# Feshbach projection and the 1/Z expansion of the n = 2 resonances of two-electron ions

## Premises and conventions

Two nonrelativistic electrons move in the field of a fixed point nucleus of charge $Z\ge 3$. In hartree atomic units,

$$H=H_0+V,\qquad H_0=\sum_{i=1}^{2}\left(-\tfrac12\nabla_i^2-\frac{Z}{r_i}\right),\qquad V=\frac1{r_{12}}. \tag{1}$$

There is no spin-dependent term and no coupling to radiation, so orbital angular momentum, spin and parity are conserved. We work throughout in $^1S$ symmetry. The spatial wave function is then symmetric under exchange and depends on $r_1$, $r_2$ and the angle $\theta_{12}$ between the two position vectors. Bound states and standing waves are chosen real. The zero of energy is the state with both electrons at rest at infinity.

The one-electron ion has the levels $-Z^2/2n^2$. In the window

$$-\frac{Z^2}{2}<E<-\frac{Z^2}{8} \tag{2}$$

a single channel is therefore open: a $1s$ ion and an $s$-wave electron of wave number $k$, with $k^2/2=E+Z^2/2$. Without $V$, the states with both electrons in $n=2$ have the energy $-Z^2/4$. They lie inside the window and are degenerate with this continuum. We first separate them from it by projection, and then expand their energies and widths in $1/Z$.

## The projectors

Let $\varphi$ be the normalised $1s$ orbital of charge $Z$, and let $P_i=|1s\rangle\langle 1s|$ act on electron $i$. Since $P_1$ and $P_2$ are commuting orthogonal projectors, the operators

$$Q=(1-P_1)(1-P_2),\qquad P=1-Q=P_1+P_2-P_1P_2 \tag{3}$$

are Hermitian and satisfy $Q^2=Q$, $P^2=P$ and $PQ=0$. Both commute with exchange and with rotations, so they preserve the $^1S$ symmetry. They also commute with $H_0$, because $\varphi$ is an eigenfunction of the one-electron Hamiltonian. Hence $PH_0Q=0$, and the two subspaces are coupled by the repulsion alone:

$$PHQ=PVQ. \tag{4}$$

For a symmetric $\psi$, define $g(r_2)=\int\varphi(r_1)\,\psi\,d^3r_1$. Equation (3) then gives

$$P\psi=\frac{\varphi(r_1)f(r_2)+f(r_1)\varphi(r_2)}{\sqrt2},\qquad f=\sqrt2\left(g-\tfrac12\langle\varphi|g\rangle\varphi\right). \tag{5}$$

We write $f=u(r)/(\sqrt{4\pi}\,r)$ and call $u$ the channel function. Thus $P\psi$ contains the open channel, while in $Q\psi$ neither electron has a $1s$ component.

## The spectrum of QHQ

Regard $QHQ$ as an operator on the range of $Q$, and consider first $QH_0Q$. Each electron is now in a level $n\ge2$ or in the continuum. If one electron is in the continuum, the energy is at least $-Z^2/8$. If both have $n\ge3$, it is at least $-Z^2/9$. The spectrum of $QH_0Q$ below $-Z^2/8$ therefore consists of the levels

$$-\frac{Z^2}{8}-\frac{Z^2}{2n^2},\qquad n=2,3,\dots, \tag{6}$$

each of finite multiplicity. The lowest is $-Z^2/4$ and the next is $-13Z^2/72$.

Because $V$ is positive, $QHQ\ge QH_0Q$. By the min–max principle, the number of independent states of $QHQ$ below any energy cannot exceed that of $QH_0Q$, and the latter number is finite for every energy below $-Z^2/8$. **The spectrum of $QHQ$ below the $n=2$ threshold is therefore discrete.** Its $j$th eigenvalue $\mathcal E_j$ is no lower than the $j$th eigenvalue of $QH_0Q$, counted with multiplicity.

The same principle gives upper bounds. Diagonalise $H$ in a finite set of trial functions that obey $Q\Phi=\Phi$. If the $j$th root lies below $-Z^2/8$, then $QHQ$ has at least $j$ eigenvalues below this threshold, and the root is an upper bound to $\mathcal E_j$. This is the Rayleigh–Ritz theorem applied within the range of $Q$.

## From an eigenvalue to a resonance

Apply $P$ and $Q$ to $(E-H)\psi=0$ and use (4):

$$(E-PHP)\,P\psi=PVQ\,\psi,\qquad (E-QHQ)\,Q\psi=QVP\,\psi. \tag{7}$$

When electron 2 is far away, $V=1/r_2+O(r_1/r_2^2)$. The first term cannot take electron 1 out of $1s$, so the coupling $QVP$ falls off at least as $r_2^{-2}$, and $QVP\psi$ is square integrable. If $E$ lies in the window (2) and is not an eigenvalue of $QHQ$, the operator $E-QHQ$ has a bounded inverse. Then $Q\psi$ is square integrable too, and substituting it in the first equation gives

$$\left[E-PHP-PVQ\,\frac1{E-QHQ}\,QVP\right]P\psi=0. \tag{8}$$

Let $\Phi$ be a normalised eigenfunction of $QHQ$ with a nondegenerate eigenvalue $\mathcal E$ near $E$. Put $Q'=Q-|\Phi\rangle\langle\Phi|$ and split off the pole at $\mathcal E$ by defining

$$H_b=PHP+PVQ'\,\frac1{E-Q'HQ'}\,Q'VP,\qquad w=PV\Phi. \tag{9}$$

The background Hamiltonian $H_b$ is Hermitian, with $E$ held fixed in it as a parameter. With $c=\langle\Phi|\psi\rangle$, equations (7) become

$$(E-H_b)\,P\psi=c\,w,\qquad (E-\mathcal E)\,c=\langle w|P\psi\rangle. \tag{10}$$

Let $\chi$ be the regular solution of $(E-H_b)\chi=0$. The distant electron sees the net charge $Z-1$, so the channel function of $\chi$ behaves as

$$u\to\sqrt{\frac2{\pi k}}\,\sin\xi,\qquad \xi=kr+\frac{Z-1}{k}\ln 2kr+\delta_b, \tag{11}$$

where the background phase $\delta_b$ includes the Coulomb phase. The amplitude chosen in (11) normalises the continuum of $H_b$ to a delta function of energy.

Let $\mathcal G$ be the principal-value Green operator of $H_b$. With one open channel,

$$(E-H_b+i0)^{-1}=\mathcal G-i\pi|\chi\rangle\langle\chi|.$$

Acting on $w$, the left side produces a purely outgoing wave, whose channel function is a constant times $e^{i\xi}$. The right side shows that its imaginary part is $-\pi\langle\chi|w\rangle\sqrt{2/\pi k}\,\sin\xi$, which fixes the constant. The real part, the channel function of $\mathcal Gw$, therefore tends to $-\pi\langle\chi|w\rangle\sqrt{2/\pi k}\,\cos\xi$.

The first of equations (10) is solved by $P\psi=\chi+c\,\mathcal Gw$. Inserting this in the second gives

$$c=\frac{\langle w|\chi\rangle}{E-\mathcal E-\Delta},\qquad \Delta=\langle w|\mathcal G|w\rangle. \tag{12}$$

The channel function of $P\psi$ is then asymptotically proportional to $\sin\xi+\tan\delta_r\cos\xi$, with $\tan\delta_r=-\pi c\langle\chi|w\rangle$. That is,

$$\tan\delta_r=-\frac{\Gamma/2}{E-E_r},\qquad E_r=\mathcal E+\Delta,\qquad \boxed{\Gamma=2\pi\left|\langle\chi|PHQ|\Phi\rangle\right|^2.} \tag{13}$$

The continuum function in the width is the background wave $\chi$, from which the coupling to $\Phi$ has been removed.

We now assume that the resonance is isolated: no other eigenvalue of $QHQ$ lies within several widths of $\mathcal E$, and $\Gamma$, $\Delta$ and $\delta_b$ are taken as constant over that range. The phase $\delta_r$ then rises by $\pi$ across the resonance, and the scattering matrix

$$S=e^{2i(\delta_b+\delta_r)}=e^{2i\delta_b}\,\frac{E-E_r-i\Gamma/2}{E-E_r+i\Gamma/2}$$

has a pole at $E_r-i\Gamma/2$. Multiplying $\psi$ by $\cos\delta_r$ restores the asymptotic amplitude of (11) and gives the energy-normalised eigenfunction $\psi_E$ of $H$. An ion prepared in $\Phi$ thus has the energy distribution

$$|\langle\Phi|\psi_E\rangle|^2=c^2\cos^2\delta_r=\frac{\Gamma/2\pi}{(E-E_r)^2+\Gamma^2/4}. \tag{14}$$

This is a Lorentzian of full width $\Gamma$ at half maximum. Extended over all $E$, it has unit area, and its Fourier transform gives the survival probability $e^{-\Gamma t}$. The lifetime is $1/\Gamma$.

## Energies to first order in 1/Z

The change of scale $\boldsymbol\rho_i=Z\mathbf r_i$ turns (1) into

$$H=Z^2\left(h_0+\frac vZ\right),\qquad v=\frac1{\rho_{12}}, \tag{15}$$

where $h_0$ is $H_0$ for unit charge. In these variables $P$ and $Q$ do not depend on $Z$. By (6), the level $-1/4$ of $Qh_0Q$ is isolated, with a gap of $5/72$ above it. By Hardy's inequality, $v$ is bounded relative to $h_0$. These are the conditions of the Rellich–Kato theorem, so the eigenvalues of $QHQ/Z^2$ that emerge from this level are power series in $1/Z$, convergent for large enough $Z$. Their first-order coefficients are the eigenvalues of the matrix of $v$ within the level.

The reduced radial functions for unit charge are

$$u_{1s}=2\rho\,e^{-\rho},\qquad u_{2s}=\frac{\rho(2-\rho)}{2\sqrt2}\,e^{-\rho/2},\qquad u_{2p}=\frac{\rho^2}{2\sqrt6}\,e^{-\rho/2}.$$

The configuration $2s2p$ has $L=1$, so the level contains two $^1S$ states, $2s^2$ and $2p^2$:

$$|2l^2\rangle=\frac{u_{2l}(\rho_1)\,u_{2l}(\rho_2)}{\rho_1\rho_2}\,\Theta_l,\qquad \Theta_l=\frac{\sqrt{2l+1}}{4\pi}\,\mathcal P_l(\cos\theta_{12}). \tag{16}$$

Here $\mathcal P_l$ is a Legendre polynomial. Equation (16) fixes the relative phase of the two states. Reversing the sign of $|2p^2\rangle$ would reverse both its coupling to $|2s^2\rangle$ and its decay amplitude, leaving energies and widths unchanged.

The multipole expansion $v=\sum_q(\rho_<^q/\rho_>^{q+1})\,\mathcal P_q(\cos\theta_{12})$ separates each matrix element into angular factors

$$\langle\Theta_l|\mathcal P_q|\Theta_{l'}\rangle=\tfrac12\sqrt{(2l+1)(2l'+1)}\int_{-1}^1\mathcal P_l\,\mathcal P_q\,\mathcal P_{l'}\,d\cos\theta_{12}$$

and radial integrals

$$R^q(ab;cd)=\iint u_a(\rho_1)u_c(\rho_1)\,\frac{\rho_<^q}{\rho_>^{q+1}}\,u_b(\rho_2)u_d(\rho_2)\,d\rho_1\,d\rho_2. \tag{17}$$

For $l,l'\le1$, the nonzero angular factors are $1$ for $q=0$ and $l=l'$, $1/\sqrt3$ for $q=1$ and $l\ne l'$, and $2/5$ for $q=2$ and $l=l'=1$.

Every product of two $n=2$ radial functions is a polynomial times $e^{-\rho}$. The radial integrals are therefore combinations of

$$J^q_{mn}=\iint\rho_1^m\rho_2^n\,e^{-\rho_1-\rho_2}\,\frac{\rho_<^q}{\rho_>^{q+1}}\,d\rho_1\,d\rho_2.$$

In each of the regions $\rho_1<\rho_2$ and $\rho_2<\rho_1$, set $\rho_<=x\sigma$ and $\rho_>=(1-x)\sigma$. The area element is $\sigma\,d\sigma\,dx$, and the integral over $\sigma$ gives $(m+n)!$. What remains is the integral of a polynomial:

$$J^q_{mn}=(m+n)!\int_0^{1/2}\left[x^{m+q}(1-x)^{n-q-1}+x^{n+q}(1-x)^{m-q-1}\right]dx.$$

Expanding the products of radial functions and evaluating these integrals gives

$$\begin{aligned}
R^0(2s2s;2s2s)&=\tfrac1{64}\left(16J^0_{22}-32J^0_{23}+8J^0_{24}+16J^0_{33}-8J^0_{34}+J^0_{44}\right)=\tfrac{77}{512},\\
R^1(2s2s;2p2p)&=\tfrac1{192}\left(4J^1_{33}-4J^1_{34}+J^1_{44}\right)=\tfrac{45}{512},\\
R^0(2p2p;2p2p)&=\tfrac1{576}J^0_{44}=\tfrac{93}{512},\\
R^2(2p2p;2p2p)&=\tfrac1{576}J^2_{44}=\tfrac{45}{512}.
\end{aligned}$$

With the angular factors, the $2p^2$ diagonal element has the numerator $93+\frac25\cdot45=111$, and the off-diagonal element has $45/\sqrt3=15\sqrt3$. In the basis $(2s^2,2p^2)$ the matrix of $H$ is thus

$$-\frac{Z^2}{4}\begin{pmatrix}1&0\\0&1\end{pmatrix}+\frac{Z}{512}\begin{pmatrix}77&15\sqrt3\\15\sqrt3&111\end{pmatrix}. \tag{18}$$

The last array has half-trace $94$, and its eigenvalues lie at $\pm\sqrt{17^2+3\cdot15^2}=\pm2\sqrt{241}$ from this value. Therefore

$$\boxed{\mathcal E_\pm=-\frac{Z^2}{4}+\lambda_\pm Z+O(Z^0),\qquad \lambda_\pm=\frac{47\pm\sqrt{241}}{256},} \tag{19}$$

or $\lambda_-=$ 0.1230 and $\lambda_+=$ 0.2442. As $Z\to\infty$, the eigenfunctions tend to

$$\Phi_-=\cos\beta\,|2s^2\rangle-\sin\beta\,|2p^2\rangle,\qquad \Phi_+=\sin\beta\,|2s^2\rangle+\cos\beta\,|2p^2\rangle, \tag{20}$$

with $\tan2\beta=15\sqrt3/17$, so that $\beta=$ 28.4°. The lower state has a $2p^2$ weight of 0.226. The mixing survives at large $Z$ because the coupling and the diagonal splitting in (18) are both proportional to $Z$.

The two basis states lie in the range of $Q$, so (18) is also a Rayleigh–Ritz matrix for $QHQ$. Both roots are below $-Z^2/8$ when $Z>8\lambda_+=$ 1.95, which holds for $Z\ge3$. The two lowest eigenvalues of $QHQ$ therefore obey

$$-\frac{Z^2}{4}\le\mathcal E_\pm\le-\frac{Z^2}{4}+\lambda_\pm Z. \tag{21}$$

By (6), every further $^1S$ eigenvalue is at least $-13Z^2/72$. The bounds (21) refer to $\mathcal E_\pm$; the resonance positions differ from these by the shifts $\Delta$.

## Widths at leading order

### Scaling

Mark functions of the scaled coordinates with a tilde, and let $e=E/Z^2$. Since $\delta(E-E')=Z^{-2}\delta(e-e')$, the wave $\chi$ corresponds to $\tilde\chi/Z$, where $\tilde\chi$ is normalised on the scale of $e$. Likewise $V=Zv$ and $\mathcal G=\tilde{\mathcal G}/Z^2$. The explicit powers of $Z$ cancel in (12) and (13):

$$\Gamma=2\pi\left|\langle\tilde\chi|v|\tilde\Phi\rangle\right|^2,\qquad \Delta=\langle\tilde\Phi|vP\,\tilde{\mathcal G}\,Pv|\tilde\Phi\rangle. \tag{22}$$

The operator $H_b/Z^2$ differs from $Ph_0P$ by two terms. One is $PvP/Z$. The other is the last term of $H_b$ in (9), which carries $1/Z^2$ divided by scaled energy differences. The smallest difference, that to the other state of the pair, has magnitude $(\lambda_+-\lambda_-)/Z$ at leading order. Both terms are thus of order $1/Z$.

We assume that, over the range of the exponentially decaying function $w$, the background wave and Green operator pass continuously into those of $Ph_0P$ as $1/Z\to0$. Then $\Gamma$ and $\Delta$ tend to constants. The shift first enters at order $Z^0$, so the two leading terms of (19) also give $E_r$. The splitting grows as $Z$ while the widths stay finite, so the two resonances are isolated at large $Z$.

### Decay amplitudes

In this limit the emitted electron has the scaled energy $-\frac14+\frac12=\frac14$, and hence the scaled wave number $\kappa=1/\sqrt2$. The background wave is

$$\tilde\chi=\frac{u_{1s}(\rho_1)u_\kappa(\rho_2)+u_\kappa(\rho_1)u_{1s}(\rho_2)}{\sqrt2\,\rho_1\rho_2}\,\Theta_0,$$

where $u_\kappa$ is the regular Coulomb wave of asymptotic amplitude $\sqrt{2/\pi\kappa}$. It obeys

$$\rho\,u_\kappa''+(2+\kappa^2\rho)\,u_\kappa=0,\qquad u_\kappa(0)=0,\qquad u_\kappa'(0)=N=\frac{2}{\sqrt{1-e^{-2\pi/\kappa}}}. \tag{23}$$

Here $N^2$ is the free-wave value $2\kappa/\pi$ multiplied by the Sommerfeld factor $(2\pi/\kappa)/(1-e^{-2\pi/\kappa})$ of an attractive unit charge.

The two terms of $\tilde\chi$ contribute equally to a matrix element with a symmetric state. With the angular factors found above,

$$\langle\tilde\chi|v|2s^2\rangle=\sqrt2\,D_s,\qquad \langle\tilde\chi|v|2p^2\rangle=\sqrt{\tfrac23}\,D_p, \tag{24}$$

where $D_s=R^0(1s\,\kappa;2s2s)$ and $D_p=R^1(1s\,\kappa;2p2p)$. In (17), do first the integral over the electron that falls to $1s$, splitting the range at the radius $\rho$ of the other electron:

$$\int_0^\infty\frac{u_{1s}u_{2s}}{\rho_>}\,d\rho_1=\frac{2\sqrt2}{27}\,(2+3\rho)\,e^{-3\rho/2},$$

$$\int_0^\infty u_{1s}u_{2p}\,\frac{\rho_<}{\rho_>^2}\,d\rho_1=\frac{256}{81\sqrt6\,\rho^2}\left[1-e^{-3\rho/2}\left(1+\tfrac32\rho+\tfrac98\rho^2+\tfrac{27}{64}\rho^3\right)\right].$$

Multiplying by $u_\kappa u_{2s}$ and $u_\kappa u_{2p}$ respectively gives

$$\begin{aligned}
D_s&=\frac1{27}\int_0^\infty u_\kappa\left(4\rho+4\rho^2-3\rho^3\right)e^{-2\rho}\,d\rho,\\
D_p&=\frac{64}{243}\int_0^\infty u_\kappa\left[e^{-\rho/2}-e^{-2\rho}\left(1+\tfrac32\rho+\tfrac98\rho^2+\tfrac{27}{64}\rho^3\right)\right]d\rho.
\end{aligned} \tag{25}$$

Both follow from the Laplace transform $\mathcal L(s)=\int_0^\infty u_\kappa e^{-s\rho}\,d\rho$. The transform of $u_\kappa''$ is $s^2\mathcal L-N$, and multiplication by $\rho$ becomes $-d/ds$. Equation (23) therefore turns into

$$\frac{d}{ds}\left[(s^2+\kappa^2)\,\mathcal L\right]=2\mathcal L. \tag{26}$$

The behaviour $u_\kappa\simeq N\rho$ at the origin requires $s^2\mathcal L\to N$ as $s\to\infty$, which selects the solution

$$\mathcal L(s)=\frac{N}{s^2+\kappa^2}\,\exp\left(-\frac2\kappa\arctan\frac\kappa s\right). \tag{27}$$

The moments needed in (25) are $I_j=\int_0^\infty\rho^ju_\kappa e^{-2\rho}\,d\rho=(-1)^j\mathcal L^{(j)}(2)$. Differentiating (26) $j$ times and setting $s=2$, $\kappa^2=\frac12$ gives

$$\tfrac92\,I_{j+1}=(4j+2)\,I_j-j(j+1)\,I_{j-1}.$$

Starting from $I_0=\mathcal L(2)$, this yields $I_1=\frac49I_0$, $I_2=\frac4{27}I_0$ and $I_3=-\frac{64}{243}I_0$. Substitution in (25) leaves

$$D_s=\frac{2^8}{3^7}\,\mathcal L(2),\qquad D_p=\frac{2^6}{3^5}\left[\mathcal L\!\left(\tfrac12\right)-\frac{31}{18}\,\mathcal L(2)\right]. \tag{28}$$

Equation (27) gives $\mathcal L(2)=$ 0.1700 and $\mathcal L(\frac12)=$ 0.1789, so that $D_s=$ 0.01990 and $D_p=$ −0.02999.

### Result

Combining (20), (22) and (24), the widths at leading order are

$$\boxed{\Gamma_-=4\pi\left(D_s\cos\beta-\frac{D_p}{\sqrt3}\sin\beta\right)^2,\qquad \Gamma_+=4\pi\left(D_s\sin\beta+\frac{D_p}{\sqrt3}\cos\beta\right)^2.} \tag{29}$$

They are independent of $Z$, with the values $\Gamma_-=$ 0.00833 hartree and $\Gamma_+=$ 4.18 × 10⁻⁴ hartree.

Unmixed $2s^2$ and $2p^2$ states would have the widths $4\pi D_s^2=$ 0.00498 hartree and $\frac43\pi D_p^2=$ 0.00377 hartree. The rotation (20) preserves the sum of these two widths and redistributes it. Since $D_s$ and $D_p$ have opposite signs, the two decay amplitudes add in the lower state and partly cancel in the upper one. The lower resonance is broader by a factor of 19.9.

The widths $\Gamma_\pm$ of (29) are plotted against $\beta$, treated as a free parameter with $D_s$ and $D_p$ held fixed. They start from the unmixed values at $\beta=0$ and keep a constant sum, all of which belongs to the lower state at $\beta=$ 41.0°, where the two amplitudes of the upper state cancel exactly. The angle fixed by the repulsion, 28.4°, lies close enough to this zero to leave the upper state only 4.8% of the sum.

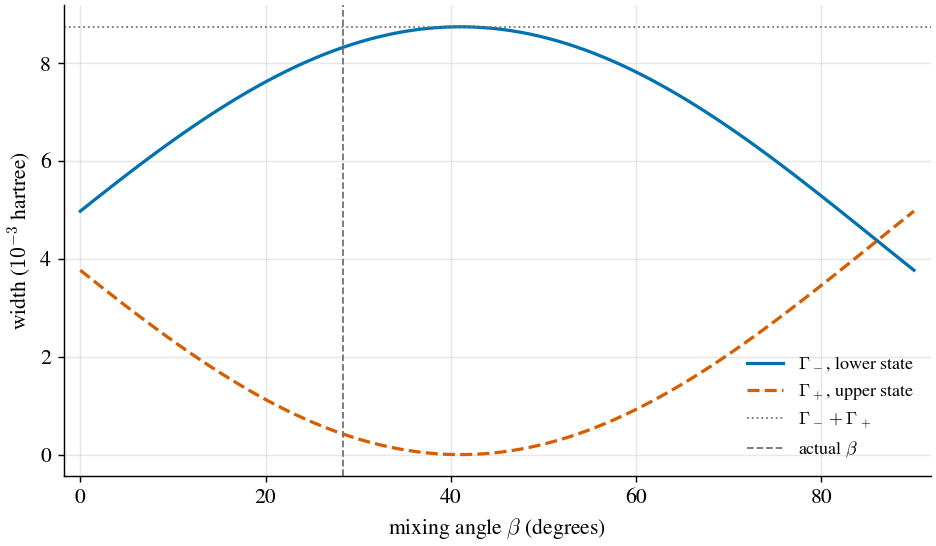

## Illustration: Auger lines of C⁴⁺ after an ion–atom collision

Let a bare carbon nucleus ($Z=$ 6) of mass $M=$ 12 amu capture two electrons from a target atom into one of the states $\Phi_\pm$, and leave with kinetic energy $E_p=$ 12 MeV. We assume that the collision is over before the decay

$$\mathrm C^{4+}(\Phi_\pm)\to\mathrm C^{5+}(1s)+e^-,$$

so that (1) applies in the rest frame of the ion. We keep the terms of order $Z^2$ and $Z$ in the energies and the leading term (29) in the widths. Subtracting the energy $-Z^2/2$ of the residual ion from $E_r$ gives the line centres in that frame,

$$\varepsilon_\pm=\frac{Z^2}{4}+\lambda_\pm Z. \tag{30}$$

The lines are 19.8 eV apart, which is 87 times the larger width. By (21) and the bound that follows it, any further $^1S$ eigenvalue of $QHQ$ lies at least $5Z^2/72-\lambda_+Z$, or 28.2 eV, above $\mathcal E_+$. Both separations are consistent with the premise of isolated resonances.

Take the electron to be detected along the beam direction, having been emitted forward in the ion frame, and use nonrelativistic kinematics without recoil. The electron's speed in the ion frame then adds to the speed of the ion. An electron moving with the ion has the energy $\varepsilon_p=(m_e/M)E_p=$ 549 eV, so

$$\varepsilon_\pm^{\rm lab}=\left(\sqrt{\varepsilon_p}+\sqrt{\varepsilon_\pm}\right)^2,\qquad \Gamma_\pm^{\rm lab}=\left(1+\sqrt{\frac{\varepsilon_p}{\varepsilon_\pm}}\right)\Gamma_\pm. \tag{31}$$

The factor in the width is $d\varepsilon^{\rm lab}/d\varepsilon$, taken as constant across each line because $\Gamma_\pm$ is less than a thousandth of $\varepsilon_\pm$. With one hartree equal to 27.211 eV, equations (29)–(31) give the following values at these orders in $1/Z$.

| Quantity | Lower state $\Phi_-$ | Upper state $\Phi_+$ |
|---|---|---|
| Line centre in the ion frame (eV) | 265 | 285 |
| Width in the ion frame (eV) | 0.227 | 0.0114 |
| Lifetime $\hbar/\Gamma$ (fs) | 2.91 | 57.8 |
| Line centre in the laboratory (keV) | 1.58 | 1.62 |
| Width in the laboratory (eV) | 0.553 | 0.0272 |

In the laboratory the $^1S$ pair appears as a broad line and a narrow line, the narrow one lying 48 eV higher.